# From a computed $C_V$ to a tabulated $C_p$: the dilation correction

## The relation and my conventions

I want the molar heat capacity at constant pressure of a solid whose heat capacity at constant volume I have computed. The sample is one phase of fixed composition under hydrostatic pressure $p$, at temperature $T>0$. I treat film material as free of clamping by a substrate, so that $p$ is its whole stress state.

With $V$ the molar volume, $S$ the molar entropy, $U$ the molar energy and $H=U+pV$ the molar enthalpy, I use

$$a=\frac1V\left(\frac{\partial V}{\partial T}\right)_p,\qquad B=-V\left(\frac{\partial p}{\partial V}\right)_T>0,$$

$$C_V=T\left(\frac{\partial S}{\partial T}\right)_V=\left(\frac{\partial U}{\partial T}\right)_V,\qquad C_p=T\left(\frac{\partial S}{\partial T}\right)_p=\left(\frac{\partial H}{\partial T}\right)_p .$$

Here $a$ is the volume expansivity, $B$ the isothermal bulk modulus, and $g=aVB/C_V$ the Grüneisen parameter. The claim is

$$\boxed{C_p-C_V=a^2VBT,\qquad C_p=C_V(1+a\,g\,T)}$$

with every coefficient, $C_V$ included, taken at the same state $(T,V(T,p))$. The second form follows from the first by putting $aVB=gC_V$ into $a^2VBT=(aT)(aVB)$. I therefore have to derive the first form.

## Route 1: entropy along an isobar

I regard the entropy as a function of $T$ and $V$ and follow it along a line of constant pressure, where $V=V(T,p)$. The chain rule gives

$$\left(\frac{\partial S}{\partial T}\right)_p=\left(\frac{\partial S}{\partial T}\right)_V+\left(\frac{\partial S}{\partial V}\right)_T\left(\frac{\partial V}{\partial T}\right)_p .$$

Multiplying by $T$ and inserting the definition of $a$,

$$C_p-C_V=T\left(\frac{\partial S}{\partial V}\right)_T aV .$$

The difference is thus the heat taken up because the solid expands while it warms. I still need the entropy gained per unit of volume.

The Helmholtz energy obeys $dF=-S\,dT-p\,dV$. Its mixed second derivatives are equal, hence

$$\left(\frac{\partial S}{\partial V}\right)_T=\left(\frac{\partial p}{\partial T}\right)_V .$$

To express the right side by $a$ and $B$, I differentiate $p(T,V(T,p))=p$ with respect to $T$ at constant $p$:

$$0=\left(\frac{\partial p}{\partial T}\right)_V+\left(\frac{\partial p}{\partial V}\right)_T\left(\frac{\partial V}{\partial T}\right)_p
=\left(\frac{\partial p}{\partial T}\right)_V-\frac BV\,aV .$$

So $(\partial p/\partial T)_V=aB$, and

$$C_p-C_V=T\,(aB)(aV)=a^2VBT .$$

Since $a$ enters squared, the difference is non-negative even for a solid that contracts on heating. In that case $g$ is negative too, and the product $ag$ stays positive.

### A check on an explicit free energy

I take a model solid with $u=V/V_0$, static stiffness energy $E_0>0$, constants $C,\gamma,\Theta>0$ and

$$F=\tfrac12E_0(u-1)^2+CT\ln\frac{\Theta u^{-\gamma}}{T}.$$

At $p=0$ the condition $\partial F/\partial u=0$ reads $E_0(u-1)=\gamma CT/u$, with the positive solution

$$u=\tfrac12\left(1+\sqrt{1+4\gamma CT/E_0}\right).$$

The entropy is $S=C[1+\ln(T/\Theta)+\gamma\ln u]$. At fixed $u$ it gives $C_V=C$. Along $p=0$ it gives $C_p=C(1+\gamma T u'/u)=C(1+a\gamma T)$, where the prime means $d/dT$.

It remains to see whether $\gamma$ is $g$. From $VB=u^2\,\partial^2F/\partial u^2=E_0u^2+\gamma CT$ and the equilibrium condition,

$$aVB=\frac{u'}{u}\left(E_0u^2+\gamma CT\right)=E_0(2u-1)u' .$$

Differentiating $E_0(u^2-u)=\gamma CT$ shows that the last expression equals $\gamma C$. Hence $g=\gamma$, and the explicit $C_p$ agrees with the boxed relation.

## Route 2: fluctuations of enthalpy and volume

Now I use neither entropy nor a Maxwell relation. I take a sample of $N$ atoms that exchanges energy and volume with surroundings at $T$ and $p$. In this section $V$, $U$, $H$, $C_V$ and $C_p$ belong to the whole sample; both sides of the claim scale with $N$, so dividing by the amount of substance restores the molar form.

Let $v$ be the fluctuating volume and $E_n(v)$ the energy levels at that volume. With $\beta=1/(kT)$, the probability density is

$$P_n(v)=\frac{e^{-\beta[E_n(v)+pv]}}{Y},\qquad Y=\sum_n\int e^{-\beta[E_n(v)+pv]}\,dv .$$

I write $h=E_n(v)+pv$, so that $H=\langle h\rangle$ and $V=\langle v\rangle$.

### Three response formulas

Differentiating an average with respect to $\beta$ at fixed $p$ brings down $-(h-\langle h\rangle)$. Since $d\beta/dT=-1/(kT^2)$,

$$kT^2C_p=\operatorname{Var}(h),\qquad kT^2\,aV=\operatorname{Cov}(h,v).$$

Differentiating $\langle v\rangle$ with respect to $p$ at fixed $\beta$ gives $(\partial V/\partial p)_T=-\beta\operatorname{Var}(v)$. The left side is $-V/B$, hence

$$\operatorname{Var}(v)=\frac{kTV}{B}.$$

### Splitting the enthalpy variance

I sort the states by their volume. The law of total variance states

$$\operatorname{Var}(h)=\big\langle\operatorname{Var}(h\,|\,v)\big\rangle+\operatorname{Var}\big(\bar h(v)\big),\qquad \bar h(v)=U(T,v)+pv .$$

At given $v$ the term $pv$ is a constant and the levels carry canonical weights. The same differentiation as above, now at fixed volume, gives $\operatorname{Var}(h\,|\,v)=kT^2C_V(T,v)$. The first part is therefore $kT^2\langle C_V(T,v)\rangle$, and the second part is the remainder of $kT^2C_p$.

For large $N$ I expand about $v=V$. Away from a phase transition $\ln Y$ is proportional to $N$ at leading order, and so are the cumulants of $v$, which are its derivatives with respect to $-\beta p$. With $s=\bar h'(V)$,

$$\bar h(v)=\bar h(V)+s(v-V)+\tfrac12\bar h''(V)(v-V)^2+\dots$$

The slope $s$ is of order $N^0$ and $\bar h''$ of order $N^{-1}$. The linear term contributes $s^2\operatorname{Var}(v)$, of order $N$. Its product with the quadratic term contains $\bar h''$ times a third cumulant, of order $N^0$; the variance of the quadratic term is also of order $N^0$. Replacing $\langle C_V(T,v)\rangle$ by $C_V(T,V)$ changes it by $-\tfrac12C_V''\operatorname{Var}(v)$ at leading order, again of order $N^0$. To order $N$, then,

$$kT^2(C_p-C_V)=s^2\operatorname{Var}(v).$$

The slope comes from the covariance. At given $v$ the average of $h$ is $\bar h(v)$, so $\operatorname{Cov}(h,v)=\operatorname{Cov}(\bar h(v),v)=s\operatorname{Var}(v)$ at the same order. Eliminating $s$,

$$kT^2(C_p-C_V)=\frac{\operatorname{Cov}(h,v)^2}{\operatorname{Var}(v)}=\frac{(kT^2aV)^2B}{kTV}=kT^3a^2VB .$$

Division by $kT^2$ yields $C_p-C_V=a^2VBT$ once more.

Two consequences drop out. The slope is $s=aBT$, which is the heat per unit volume that route 1 found as $T(\partial S/\partial V)_T$. And the squared correlation coefficient of enthalpy and volume is

$$\frac{\operatorname{Cov}(h,v)^2}{\operatorname{Var}(h)\operatorname{Var}(v)}=\frac{C_p-C_V}{C_p}.$$

The dilation correction thus measures the share of the enthalpy variance that is tied to the volume.

### A sample that can be summed completely

I check the counting of orders on $M$ classical oscillators at $p=0$. Let $x=(v-V_0)/V_0$, let the static energy be $\tfrac12Ax^2$, and let each frequency vary as $\omega_j=\omega_{0j}e^{-bx}$. I let $x$ run over the whole real line, which is part of the definition of this model. Each oscillator has the classical partition function $1/(\beta\hbar\omega_j)$, so, apart from factors independent of $\beta$,

$$Y\propto\beta^{-M}\int_{-\infty}^{\infty}e^{-\beta Ax^2/2+Mbx}\,dx
=\beta^{-M}\sqrt{\frac{2\pi}{\beta A}}\;e^{M^2b^2/(2\beta A)} .$$

Here $\operatorname{Var}(h)=\partial^2\ln Y/\partial\beta^2$, and therefore

$$\frac{C_p}{k}=\beta^2\,\frac{\partial^2\ln Y}{\partial\beta^2}=M+\frac{M^2b^2kT}{A}+\frac12 .$$

The first term is $C_V/k$. For the second, the Gaussian has mean $\langle x\rangle=MbkT/A$ and variance $kT/A$, so that $aV=V_0Mbk/A$ and $V/B=V_0^2/A$. Then

$$a^2VBT=(aV)^2\,\frac BV\,T=\frac{M^2b^2k^2T}{A},$$

which is the second term times $k$. With $M$ and $A$ proportional to $N$, both terms grow as $N$, while the remainder $k/2$ does not. It is the term of order $N^0$ that the general argument dropped.

## What each route assumes

**Route 1** assumes equilibrium thermodynamics: a Helmholtz energy with continuous second derivatives in $T$ and $V$, hydrostatic stress, and $B>0$. It makes no statement about atoms, so it needs neither harmonic vibrations nor a particular equation of state. If an internal variable such as a vacancy count relaxes, I can first minimise $F$ over it and apply the argument to the resulting function of $T$ and $V$. All coefficients must then refer to that relaxed solid. If the variable is frozen, all must refer to the frozen one.

**Route 2** assumes Boltzmann weights for the levels at each volume, with the volume itself treated as a classical parameter. It also assumes one phase, an extensive $\ln Y$, and $N$ large enough to keep the terms of order $N$ alone. The levels may be quantum levels and may be anharmonic. The route uses $C_p$ and $C_V$ as derivatives of $H$ and $U$, and its inputs are averages, variances and a covariance.

**Both routes** leave $a$, $B$ and $g$ free to vary with temperature. The form with $g$ needs $C_V>0$ in addition, because $C_V$ is its denominator.

## Aluminium model at 600 K

The model takes its parameters from compiled room-temperature elastic constants (Blaschke), $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa, a compiled Debye temperature $\theta=$ 428 K (Wikipedia), and a compiled linear expansivity of 23.1 ppm/K at 293 K (Kaye and Laby Online, NPL). I assume a molar volume of 10 cm³/mol. I further assume that all these values hold in the model at 600 K, and that the elastic constants are isothermal. The numbers below are therefore the model's.

For a cubic crystal $V\propto L^3$, so $a$ is three times the linear expansivity. An equal strain $\varepsilon$ along each axis causes a stress $(C_{11}+2C_{12})\varepsilon$ and a volume strain $3\varepsilon$, hence $B=(C_{11}+2C_{12})/3$. For the computed heat capacity I take the lattice modes of the Debye model alone:

$$C_V=9R\left(\frac T\theta\right)^3\int_0^{\theta/T}\frac{y^4}{4\sinh^2(y/2)}\,dy .$$

| Quantity | Model value |
|---|---|
| $a$ | 69.3 ppm/K |
| $B$ | 75.9 GPa |
| $C_V$ | 24.3 J/(mol K) |
| $g=aVB/C_V$ | 2.16 |
| $a^2VBT$ | 2.19 J/(mol K) |
| $C_p$ | 26.5 J/(mol K) |

The correction raises $C_V$ by 8.99 percent. By the correlation formula of route 2, 8.25 percent of the enthalpy variance is tied to the volume.

Adding $a^2VBT$ to the computed $C_V$ gives the model's $C_p$, plotted here with $C_V$ from 293 K to 600 K, with $\theta$, $a$, $B$ and $V$ held at their model values throughout. The gap between the curves grows in proportion to $T$. While $C_V$ flattens below the classical limit $3R$, $C_p$ crosses that limit and keeps rising.

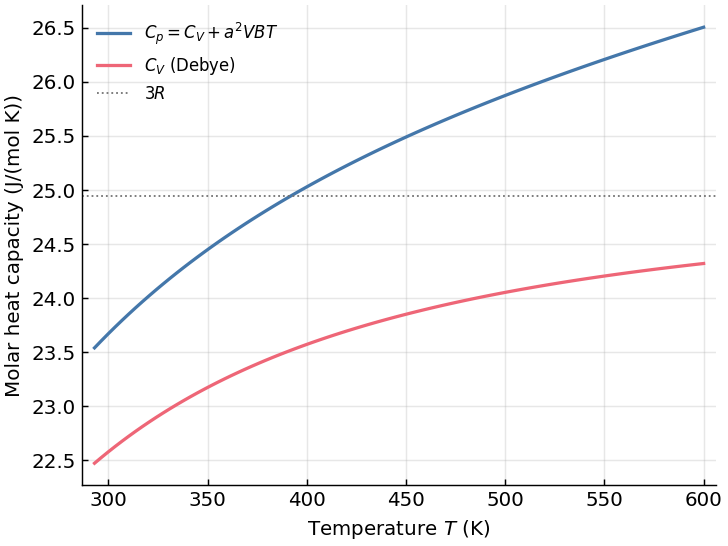

### If the modulus is adiabatic

Suppose instead that the same elastic constants give the adiabatic modulus $B_S=-V(\partial p/\partial V)_S$. I need its link to $B$. Following $V(T,p)$ along an isentrope,

$$\left(\frac{\partial V}{\partial p}\right)_S=\left(\frac{\partial V}{\partial p}\right)_T+aV\left(\frac{\partial T}{\partial p}\right)_S .$$

Route 1 gives $(\partial S/\partial p)_T=(aB)(-V/B)=-aV$, so $(\partial T/\partial p)_S=aVT/C_p$. Therefore

$$\frac1{B_S}=\frac1B-\frac{a^2VT}{C_p},\qquad \frac{B}{B_S}=1-\frac{C_p-C_V}{C_p}=\frac{C_V}{C_p}.$$

With $r=C_p/C_V$ and $z=a^2VB_ST/C_V$, the dilation correction becomes $r-1=z/r$. Its positive root is

$$r=\tfrac12\left(1+\sqrt{1+4z}\right).$$

The model then has a correction of 2.02 J/(mol K) and $C_p=$ 26.3 J/(mol K). The correction is smaller than before, because $r>1$ makes $z/r<z$.

### If $C_V$ was computed at another volume

The relation asks for $C_V$ at the volume the solid has at 600 K. Suppose the Debye temperature belongs to the volume at 293 K instead. Then I must carry $C_V$ to the expanded volume before adding $a^2VBT$.

In the Debye model $S$ depends on $\theta(V)/T$ alone, so $(\partial S/\partial\ln\theta)_T=-T(\partial S/\partial T)_V=-C_V$. Combined with $(\partial S/\partial V)_T=aB$ this gives

$$-\frac{d\ln\theta}{d\ln V}=\frac{aVB}{C_V}=g .$$

I hold $g$ at its tabulated model value and $a$ constant between the two temperatures. With $T_r=$ 293 K,

$$\theta(T)=\theta(T_r)\,e^{-ga(T-T_r)} .$$

The Debye temperature falls to 409 K, and $C_V$ rises by 0.054 J/(mol K). This shift of $C_V$ with volume is a separate step from the dilation correction; in this model it is the smaller of the two.

### Carrying the correction into a Gibbs energy

For an equilibrium calculation I integrate $C_p$. I start at $T_r$ with fixed enthalpy and entropy and hold $c=a^2VB$ constant. The dilation term then adds

$$\delta H=\tfrac12c\,(T^2-T_r^2),\qquad \delta S=c\,(T-T_r),$$

$$\delta G=\delta H-T\,\delta S=-\tfrac12c\,(T-T_r)^2 .$$

In the isothermal-modulus model $\delta G$ is −172 J/mol at 600 K. For a reaction that consumes one mole of this solid, with the solid in its standard state, the standard reaction Gibbs energy $\Delta_rG^\circ$ contains $-G$ of the solid. The equilibrium constant $K$ obeys $\ln K=-\Delta_rG^\circ/(RT)$, so the dilation term changes $\ln K$ by $\delta G/(RT)=$ −0.0344. The sign is negative: the correction stabilises the solid, and leaving it out would overstate the formation of products from it.